We need a cavity mode whose energy, with the electrons in place, falls between 13.8 and 14.2 meV. The cavity is two metal plates filled with doped GaAs quantum wells at 10 K, and the wells are already grown. What we can still choose is the lateral size, which sets $\hbar\omega_c$, the energy the mode would have if the electrons did not respond.

Each blue curve here is one such choice. The black curve belongs to the wells: it is the factor by which their electrons multiply the squared mode frequency. With no response it would be a flat line at 1. Below the electrons' resonance they follow the field, raise the permittivity and slow the mode, so the left-hand black branch lies under 1. A mode of the coupled system, a polariton, sits wherever blue meets black.

Now look down the yellow band and find the dot inside it. Follow its blue curve to the far end and read the label. That is our cavity.

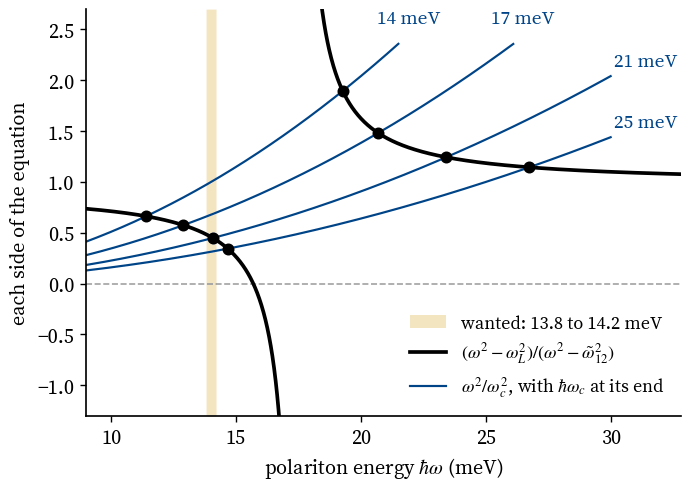

How accurately must we make it? Watch the black curve cross the band. It enters at a height of about 0.49 and leaves at about 0.43. At a crossing, $\omega^2/\omega_c^2$ equals that height $y$, so $\omega_c=\omega/\sqrt{y}$:

$$\frac{13.8}{\sqrt{0.49}}\approx19.7\ \text{meV},\qquad \frac{14.2}{\sqrt{0.43}}\approx21.7\ \text{meV}.$$

A target only 0.4 meV wide accepts a cavity range of 2 meV. The electrons do this for us: raise the cavity energy and the dot moves right, but there the black curve is lower. The electrons slow the mode more, and take back most of what we added. Since $\omega_c$ goes inversely with lateral size, we may miss the size by nearly five per cent either way from the middle of that range.

Before you settle on it, follow our blue curve up to its second dot. The same cavity has a mode there too, so check that your experiment can live with a line at that energy.

Suppose next year's target is 16.5 meV. Go to 16.5 on the axis and look at the black curve: it is below the dashed line. Blue is a ratio of squares and never goes there, so no lateral size will put this pair of polaritons at that energy. For that target you change the wells, through their doping or their width.

One thing to do before etching. This black curve was calculated without the band bending that the dopants cause. With donors spread through the wells, bending lowers the spacing of the two electron levels by about 0.9 meV, more than twice the width of our yellow band. So measure the resonance of your own wafer, redraw the black curve, and choose the blue one again by the same crossing.